The figure describes a model alloy AB with B2 order on a body-centred cubic lattice, in mean-field (Bragg–Williams) theory at zero pressure. The order parameter $\eta$ runs from 0 (random) to 1 (perfect order), and $f$ is the free energy. The sensitivity $\gamma$ says how strongly contraction raises the ordering energy.

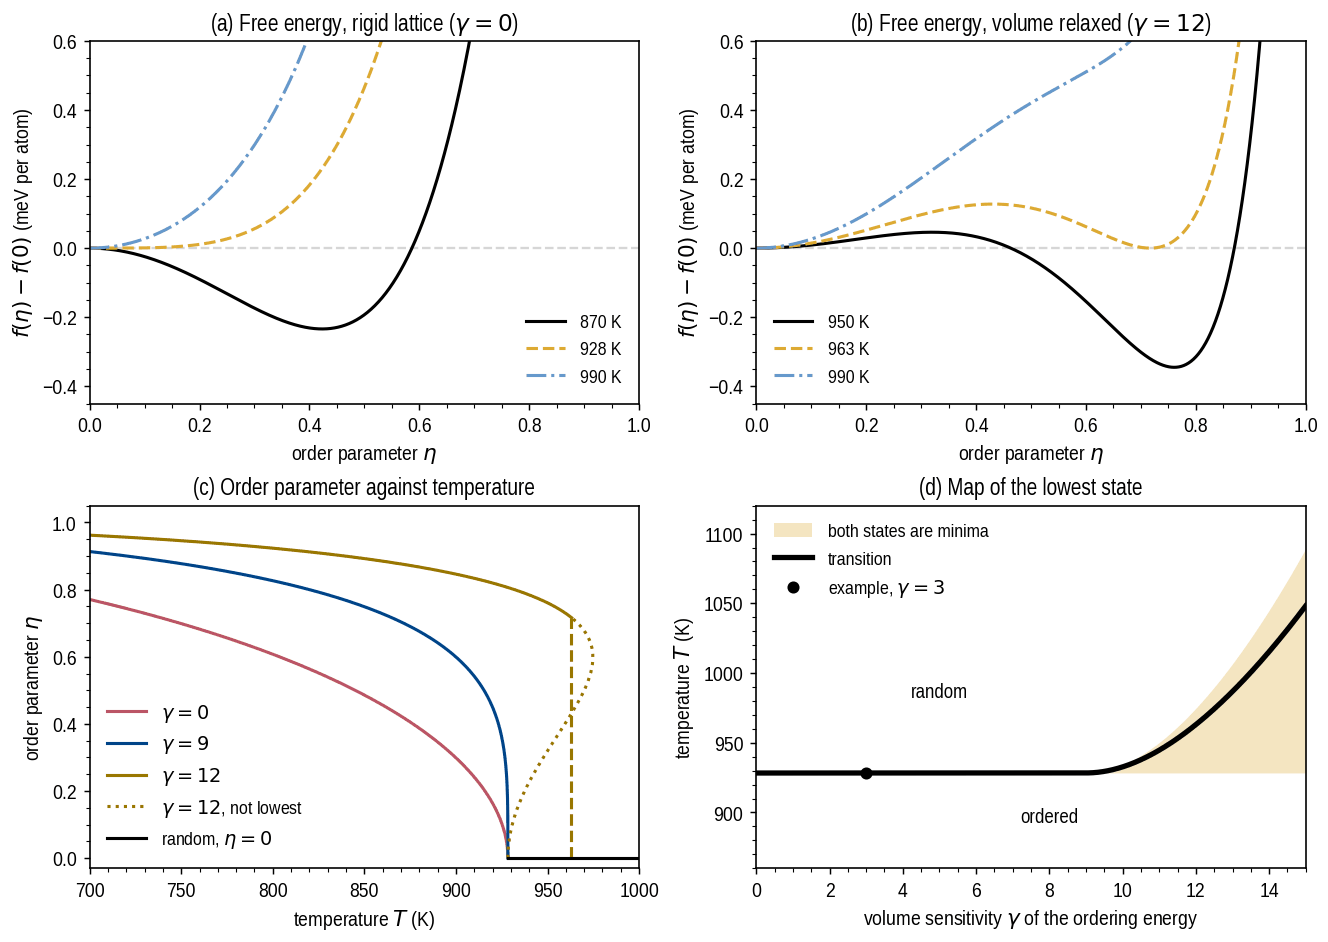

**1. In panel (a), what holds the alloy at $\eta=0$ at 928 K?**

Mostly a fourth-power term. Between $\eta=0.4$ and $0.5$ the yellow curve climbs from about 0.18 to 0.46 meV, a factor of 2.6. A parabola would give $1.25^2\approx1.6$; a quartic gives $1.25^4\approx2.4$, and still higher powers supply the rest. The quadratic term has vanished here. Below this temperature it turns negative, and the minimum moves out from zero without a jump.

**2. How much heat does the jump in panel (b) absorb on heating?**

The yellow curve has two equally deep minima, so the states coexist at 963 K. Now follow the ordered minimum to the black curve, 13 K colder. Its depth divided by 13 K estimates the entropy difference between the states, because $\partial f/\partial T=-s$. With a depth of 0.35 meV, the latent heat is

$$
L\approx 963\ \text{K}\times\frac{0.35\ \text{meV}}{13\ \text{K}}\approx 26\ \text{meV per atom}.
$$

This is slightly high: the minimum shifts to larger $\eta$ on cooling, so the average entropy difference over the interval exceeds that at 963 K.

**3. If no region can cross the barrier, where does the order vanish on heating, and where does it return on cooling?**

Follow the olive curve in panel (c) past the dashed line. The dotted piece down to its rightmost point is still a minimum, though no longer the lowest. At that point it merges with the barrier top, which forms the rest of the dotted curve, and the order collapses. On cooling, the random state survives until the barrier top reaches $\eta=0$, at the dotted curve's foot. The horizontal distance from foot to rightmost point is the largest possible hysteresis. It reappears in panel (d) as the height of the shaded band at $\gamma=12$.

**4. The black point in panel (d) was calculated with a bulk modulus of 120 GPa. How soft must that crystal become before its transition is about to jump?**

Contraction follows $\eta^2$, so the energy it gains follows $\eta^4$. It therefore weakens the quartic term of question 1 and leaves the quadratic one alone, which is why the band's lower edge is flat. The gain scales as $\gamma^2/B$, with $B$ the bulk modulus. Compare the point's $\gamma$ with that of the corner where the band opens: the ratio, squared, is the required softening. With the other parameters fixed, $B$ must fall to about 13 GPa.

Mean-field theory omits fluctuations near the transition, so this threshold belongs to the model and does not settle whether a real compressible alloy jumps.